# Self-limiting dose for multi-site dopant adsorption

## Result and conventions

A dopant gas that adsorbs irreversibly on a fixed stock of surface sites uses up the sites it needs, so the adsorbed dose approaches a ceiling. Let each molecule carry one dopant atom and occupy $m$ sites, with $m$ a positive integer. Let $N_s$ be the number of sites per unit area and $q$ the occupied fraction of them, called the coverage. The dose, counted as adsorbed dopant atoms per unit area, is

$$N=N_{\rm sat}\,q,\qquad N_{\rm sat}=\frac{N_s}{m}. \tag{1}$$

The gas is ideal and Maxwellian at a constant temperature $T$. Its partial pressure at the surface, $p(t)$, is prescribed, bounded and piecewise continuous. For molecules of mass $\mu$, the Hertz–Knudsen formula gives the number arriving per unit area and time as $\Phi=p/\sqrt{2\pi\mu k_BT}$, where $k_B$ is the Boltzmann constant.

An arriving molecule makes an adsorption attempt with a constant probability $s_0$. The attempt succeeds if all $m$ sites that it addresses are vacant; otherwise the molecule returns to the gas. Thus $s_0$ is the sticking probability on the empty surface. We define the rate coefficient $k$, the exposure $E$ and the dimensionless exposure $x$ by

$$k=\frac{s_0}{N_{\rm sat}\sqrt{2\pi\mu k_BT}},\qquad E(t)=\int_0^t p(t')\,dt',\qquad x=kE. \tag{2}$$

At constant pressure $E=pt$ and $x=kpt$. The surface is clean at the start, which means $q(0)=0$.

**Result.** Irreversible adsorption with the rate law

$$\frac{dq}{dt}=kp\,(1-q)^m \tag{3}$$

gives the coverage

$$q=\begin{cases}1-\left[1+(m-1)x\right]^{-1/(m-1)}, & m>1,\\[4pt] 1-e^{-x}, & m=1.\end{cases} \tag{4}$$

For given $k$, $m$ and $N_{\rm sat}$, the dose $N_{\rm sat}q$ depends on the pressure history through the exposure $E$ alone. It stays below $N_{\rm sat}$ at finite exposure and tends to $N_{\rm sat}$ as the exposure grows without bound.

Route 1 obtains (4) by integrating a flux balance. Route 2 obtains it by counting single adsorption events on a finite patch, without using a differential equation. The worked case is PH₃ on a model of clean Si(100), in which each molecule is assumed to occupy two sites, one for a PH₂ fragment and one for an H atom, so that $m=2$.

## Route 1: integrating the flux balance

### Step 1. Write the balance

Treat $q$ as a continuous, deterministic variable. Assume that the $m$ sites addressed by an attempt are vacant independently of one another, each with probability $1-q$. The attempt then succeeds with probability $(1-q)^m$. Attempts occur at the rate $s_0\Phi$ per unit area, each success adds one dopant atom, and nothing leaves the surface. Therefore

$$\frac{dN}{dt}=s_0\,\frac{p}{\sqrt{2\pi\mu k_BT}}\,(1-q)^m .$$

Dividing by $N_{\rm sat}$ and using (1) and (2) gives the rate law (3). The $m$ sites consumed by each molecule enter $k$ through $N_{\rm sat}=N_s/m$, so no further factor of $m$ appears in (3).

### Step 2. Show that the variables can be separated

The right side of (3) is Lipschitz continuous in $q$ for $0\le q\le1$. By the Picard–Lindelöf theorem, applied on each interval where $p$ is continuous, two different solutions cannot meet. The constant $q=1$ is a solution, so the solution that starts at $q=0$ cannot reach 1 in a finite time. The right side is also non-negative, so $q$ does not decrease. Hence $0\le q<1$ at every finite time, and we may divide by $(1-q)^m$.

### Step 3. Integrate

Define

$$G(q)=\int_0^q\frac{dq'}{(1-q')^m}.$$

The chain rule and (3) give

$$\frac{d}{dt}\,G\big(q(t)\big)=\frac{1}{(1-q)^m}\,\frac{dq}{dt}=k\,p(t).$$

Since $k$ is constant and $G(0)=0$, integration from 0 to $t$ yields

$$G(q)=k\int_0^t p(t')\,dt'=x. \tag{5}$$

The pressure history enters (5) through its integral. We have not divided by $p$, so the history may include intervals with the gas switched off.

The substitution $v=1-q'$ turns $G$ into the integral of $v^{-m}$ from $1-q$ to 1:

$$G(q)=\frac{(1-q)^{1-m}-1}{m-1}\quad(m>1),\qquad G(q)=-\ln(1-q)\quad(m=1).$$

### Step 4. Solve for the coverage

For $m>1$, equation (5) reads $(1-q)^{1-m}=1+(m-1)x$. Both sides are positive, and raising them to the power $-1/(m-1)$ gives

$$1-q=\left[1+(m-1)x\right]^{-1/(m-1)}.$$

For $m=1$, equation (5) reads $\ln(1-q)=-x$, so $1-q=e^{-x}$. These are the two branches of (4).

Steps 2 to 4 hold for any real exponent $m\ge1$ in (3), so we can check that the branches join. With $a=m-1$, the logarithm of the upper branch is $\ln(1-q)=-\ln(1+ax)/a$, which tends to $-x$ as $a\to0$.

### Step 5. Read off the self-limitation

In both branches $1-q$ tends to zero as $x\to\infty$. The approach is exponential for $m=1$ and follows the power law $x^{-1/(m-1)}$ for $m>1$. The relative response of the dose to a relative change in exposure is

$$S=\frac{d\ln N}{d\ln E}=\frac{x\,(1-q)^m}{q}. \tag{6}$$

Its numerator is $xe^{-x}$ for $m=1$ and $x[1+(m-1)x]^{-m/(m-1)}$ for $m>1$. Both vanish at large $x$, the second because $m/(m-1)>1$. The dose therefore becomes insensitive to the exposure as it approaches $N_{\rm sat}$.

## Route 2: counting adsorption events

### Step 1. Set up the random process

Take a patch of $M$ sites, with $M$ a multiple of $m$. Its area is $M/N_s$. Each adsorbed molecule raises the coverage of the patch by

$$h=\frac{m}{M}.$$

Assume that molecules arrive as a Poisson process of intensity $\Phi(t)\,M/N_s$ and that each makes an attempt independently with probability $s_0$. By the thinning theorem, the attempts also form a Poisson process. Their mean number up to time $t$ is

$$\frac{M}{N_s}\,\frac{s_0E(t)}{\sqrt{2\pi\mu k_BT}}=\frac{M}{N_s}\,N_{\rm sat}\,kE=\frac{x}{h}.$$

By the time-change theorem for Poisson processes, the attempts have the constant rate $1/h$ when $x$ is used as the clock.

Assume also that each attempt picks its $m$ sites uniformly from all sets of $m$ distinct sites of the patch, independently of earlier attempts. This rule contains neither time nor pressure. The probability distribution of the patch coverage, a random variable that we call $Q_M(x)$, is thus fixed by $x$ for every $M$. The dependence on exposure alone is established before any formula for the coverage is known.

### Step 2. Find the probability of success

After $j$ adsorptions, with $j<M/m$, the number of vacant sites is $V_j=M-jm$ and the vacant fraction is $v_j=1-jh$. The next attempt succeeds with the probability

$$a_j=\frac{\binom{V_j}{m}}{\binom{M}{m}}=\prod_{i=0}^{m-1}\frac{V_j-i}{M-i}.$$

Each factor is at most $V_j/M=v_j$, because $V_j\le M$. Each factor is at least $(V_j-m)/M=v_{j+1}$, because this fraction has a smaller numerator and a denominator that is no smaller. Hence

$$v_{j+1}^{\,m}\le a_j\le v_j^{\,m}. \tag{7}$$

### Step 3. Add up the waiting exposures

While the patch holds $j$ molecules, successes occur at the rate $a_j/h$ per unit $x$. The exposure spent waiting for the next success is exponentially distributed, with mean $h/a_j$ and variance $(h/a_j)^2$. Successive waits are independent, since a Poisson process has no memory and $a_j$ does not depend on which sites are filled.

Let $X_n$ be the dimensionless exposure at which the $n$th molecule adsorbs, bringing the coverage to $q_n=nh$, and take $q_n<1$. It is the sum of $n$ independent waits, so its mean and variance are

$$\langle X_n\rangle=\sum_{j=0}^{n-1}\frac{h}{a_j},\qquad \operatorname{Var}X_n=\sum_{j=0}^{n-1}\left(\frac{h}{a_j}\right)^2. \tag{8}$$

By (7), each mean wait $h/a_j$ lies in the interval from $h\,v_j^{-m}$ to $h\,v_{j+1}^{-m}$.

### Step 4. Compare with a telescoping sum

We now construct a difference $d_j$ that lies in the same interval. For $m>1$, factorising a difference of powers and using $v_j-v_{j+1}=h$ gives

$$d_j\equiv\frac{v_{j+1}^{\,1-m}-v_j^{\,1-m}}{m-1}=\frac{h}{m-1}\sum_{i=1}^{m-1}v_{j+1}^{-i}\,v_j^{-(m-i)}.$$

Each of the $m-1$ terms in the sum lies between $v_j^{-m}$ and $v_{j+1}^{-m}$, so $d_j$ lies in the required interval.

For $m=1$, take $d_j=\ln(v_j/v_{j+1})$. The inequality $y/(1+y)\le\ln(1+y)\le y$, with $y=h/v_{j+1}$, gives $h/v_j\le d_j\le h/v_{j+1}$, which is again the required interval.

In both cases the sum of the $d_j$ telescopes between $v_0=1$ and $v_n=1-q_n$. It equals $H(q_n)$, where

$$H(q)=\frac{(1-q)^{1-m}-1}{m-1}\quad(m>1),\qquad H(q)=-\ln(1-q)\quad(m=1).$$

Two numbers in one interval differ by no more than its width, so $h/a_j$ and $d_j$ differ by at most $h\,(v_{j+1}^{-m}-v_j^{-m})$. These widths telescope as well, and therefore

$$\left|\langle X_n\rangle-H(q_n)\right|\le h\left[(1-q_n)^{-m}-1\right]. \tag{9}$$

Each of the $n$ mean waits is at most $h(1-q_n)^{-m}$. With $nh=q_n$, the variance in (8) obeys

$$\operatorname{Var}X_n\le h\,q_n\,(1-q_n)^{-2m}. \tag{10}$$

### Step 5. Let the patch grow

Fix a target coverage $q$ with $0<q<1$, and let $n$ be the smallest integer with $nh\ge q$. As $M\to\infty$, the step $h$ tends to zero, $q_n$ tends to $q$, and the right sides of (9) and (10) vanish. By Chebyshev's inequality, $X_n$ converges in probability to $H(q)$.

The patch has reached the coverage $q$ at exposure $x$ if and only if its $n$th molecule has adsorbed by then. Consequently

$$\Pr\left[Q_M(x)\ge q\right]=\Pr\left[X_n\le x\right]\;\longrightarrow\;\begin{cases}1, & H(q)<x,\\ 0, & H(q)>x.\end{cases}$$

The function $H$ is continuous and increases strictly from 0 to infinity on $0\le q<1$. Thus $Q_M(x)$ converges in probability to the single root of $H(q)=x$. Because $Q_M$ is bounded, its mean converges to the same value.

For $m>1$ the root satisfies $(1-q)^{1-m}=1+(m-1)x$, and for $m=1$ it satisfies $1-q=e^{-x}$. This is the result (4). Differentiating it gives $dq/dx=(1-q)^m$, so on this route the rate law (3) is a consequence.

### The sums at finite size

For $m=2$ the mean wait is

$$\frac{h}{a_j}=\frac{2(M-1)}{(M-2j)(M-2j-1)}.$$

Half coverage corresponds to $n=M/4$ and $H(1/2)=1$. The bound (9) on the error of the mean becomes $6/M$, and (10) bounds the standard deviation by $4/\sqrt M$. Evaluating the sums (8) gives:

| Sites $M$ | Mean of $X_n$ | Distance from 1 | Bound $6/M$ | Standard deviation | Bound $4/\sqrt M$ |
|---|---|---|---|---|---|
| 20 | 0.8792 | 0.121 | 0.300 | 0.421 | 0.894 |
| 100 | 0.9752 | 0.0248 | 0.0600 | 0.210 | 0.400 |
| 500 | 0.9950 | 0.00499 | 0.0120 | 0.0961 | 0.179 |

Both bounds are met in each row.

## Worked case: PH₃ with two-site adsorption

For $m=2$, equations (4) and (6) reduce to

$$q=\frac{x}{1+x},\qquad N=N_{\rm sat}\,\frac{kE}{1+kE},\qquad S=\frac{1}{1+x}=1-q. \tag{11}$$

A target coverage $q$ requires the exposure $E=q/[k(1-q)]$, so $1/k$ is the exposure for half coverage. If the exposure is raised by a fraction $\varepsilon$, equation (11) shows that the dose rises by the fraction $\varepsilon/[1+(1+\varepsilon)x]$.

Take a gas temperature of 300 K, a molecular mass of 34 amu and a PH₃ partial pressure of 10⁻⁴ Pa. For the model surface we assume a site density of 7 × 10¹⁴ cm⁻² and a sticking probability $s_0$ of 0.5. The numbers below rest on these assumed parameters and belong to the model.

The ceiling $N_{\rm sat}$ is 3.50 × 10¹⁴ phosphorus atoms per cm². The arrival flux is 2.61 × 10¹⁴ cm⁻² s⁻¹, and (2) gives a rate coefficient $k$ of 3730 Pa⁻¹ s⁻¹. The last column of the table gives the rise in dose when the exposure is 10 % too large.

| Coverage $q$ | Exposure (Pa s) | Time (s) | Dose (cm⁻²) | Rise in dose (%) |
|---|---|---|---|---|
| 0.5 | 2.68 × 10⁻⁴ | 2.68 | 1.75 × 10¹⁴ | 4.76 |
| 0.9 | 0.00241 | 24.1 | 3.15 × 10¹⁴ | 0.917 |
| 0.99 | 0.0266 | 266 | 3.46 × 10¹⁴ | 0.0910 |

Going from the second row to the third multiplies the exposure by 11 and the dose by 1.10.

As an example of equal exposures, hold the stated pressure for 10 s, or ramp linearly from zero to twice that pressure over the same time. Both histories have an exposure of 0.00100 Pa s. Both therefore give a dimensionless exposure of 3.73, a coverage of 0.788 and a dose of 2.76 × 10¹⁴ cm⁻².

## What each route assumes

### Premises shared by both routes

- The sites are equivalent, fixed in number and all vacant at the start.
- Each adsorbed molecule takes $m$ sites and brings one dopant atom.
- Nothing desorbs, and no process reduces the number of occupied sites.
- The gas is ideal and Maxwellian, and its pressure at the surface is prescribed independently of the uptake.
- The temperature $T$ and the probability $s_0$ are constant, and $s_0$ does not depend on pressure or coverage. This makes $k$ a constant.

### Further premises of Route 1

Route 1 assumes that the coverage is a deterministic, continuous variable and that the success probability is $(1-q)^m$, which we obtained from independent site occupancies. It needs no statement about the statistics of the arrivals. Once (3) is accepted, the integration holds for any real $m\ge1$. It also extends to a starting coverage $q_0<1$, for which (5) becomes $G(q)=G(q_0)+x$.

### Further premises of Route 2

Route 2 assumes Poisson arrivals, an integer $m$ and a uniform choice among all sets of $m$ sites. It reaches (4) in the limit of a large patch at fixed exposure. It does not assume a deterministic coverage: that follows from (10), while (9) bounds the effect of finite size on the mean exposure.

The uniform choice can be replaced by a premise of mixing. Suppose that each attempt addresses a group of $m$ neighbouring sites, and that the vacancies are redistributed uniformly over the patch between attempts. The group is then vacant with probability $\binom{M-m}{V_j-m}/\binom{M}{V_j}$, which equals $a_j$, and the rest of the derivation is unchanged.

### The role of the placement rule

Two other rules for placing a two-site molecule show that the number of sites per molecule does not by itself fix the coverage law. Both keep the attempt rate of Route 2, which is $1/2$ per site per unit $x$, and in both the adsorbates are immobile.

**Fixed pairs.** Divide the sites into disjoint pairs and let each attempt address one pair at random. Each pair receives attempts at unit rate and is filled by the first one. It is still vacant with probability $e^{-x}$, so $q=1-e^{-x}$. This is the $m=1$ branch of (4), although each molecule takes two sites.

**Neighbours in a row.** Let each attempt address a random pair of adjacent sites in an infinite row, so that each such pair is tried at the rate $1/2$. Let $W_\ell$ be the probability that $\ell$ given consecutive sites are vacant. Such a run is destroyed by an attempt on one of its $\ell-1$ inner pairs. It is also destroyed by an attempt on either of the two pairs that straddle its ends, provided the outer site is vacant. Hence

$$\frac{dW_\ell}{dx}=-\frac{\ell-1}{2}\,W_\ell-W_{\ell+1},\qquad W_\ell(0)=1.$$

Putting $W_\ell=e^{-(\ell-1)x/2}f(x)$ reduces every equation of this set to $f'=-e^{-x/2}f$ with $f(0)=1$. The solution is $f=\exp[-2(1-e^{-x/2})]$, and the coverage is $q=1-W_1=1-f$. It tends to $1-e^{-2}$, so the dose levels off below $N_{\rm sat}$.

For the model parameters and the 10 s exposure of the worked case, the three rules give:

| Placement rule | Coverage law | Dose (cm⁻²) | Limiting dose (cm⁻²) |
|---|---|---|---|
| Uniform choice | $x/(1+x)$ | 2.76 × 10¹⁴ | 3.50 × 10¹⁴ |
| Fixed pairs | $1-e^{-x}$ | 3.42 × 10¹⁴ | 3.50 × 10¹⁴ |
| Neighbours in a row | $1-\exp[-2(1-e^{-x/2})]$ | 2.85 × 10¹⁴ | 3.03 × 10¹⁴ |

All three laws start with unit slope in $x$, level off, and depend on the exposure alone. The placement rule determines the shape of the curve and the limiting dose.

The three coverages rise together and then separate when plotted against $x$ for two-site molecules at the same attempt rate, with the worked case marked at $x$ = 3.73. Fixed pairs fill the surface fastest, while neighbours in a row level off at a coverage of 0.865. The uniform choice is the slowest at first, but it overtakes the row and keeps climbing towards full coverage.

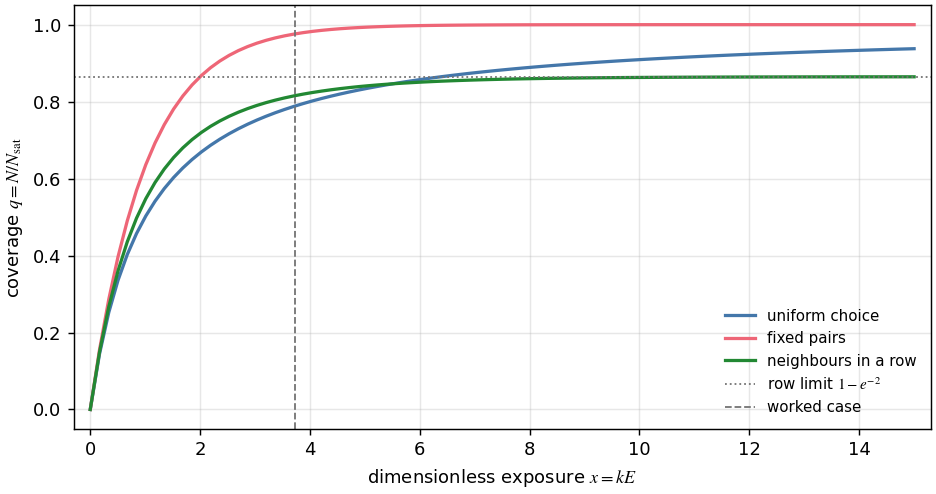

### The role of irreversibility

Add desorption with a constant rate $r>0$ to the case $m=1$, so that $dq/dt=kp(1-q)-rq$. At constant pressure, the solution with $q(0)=0$ is

$$q=\frac{kp}{kp+r}\left[1-e^{-(kp+r)t}\right]=x\,\frac{1-e^{-(x+rt)}}{x+rt}.$$

The function $(1-e^{-y})/y=\int_0^1e^{-yu}\,du$ decreases with $y$. At fixed $x$, a longer exposure at lower pressure therefore leaves a smaller dose. Setting $r=0$ removes the separate dependence on $t$ and returns $q=1-e^{-x}$, the $m=1$ branch of (4).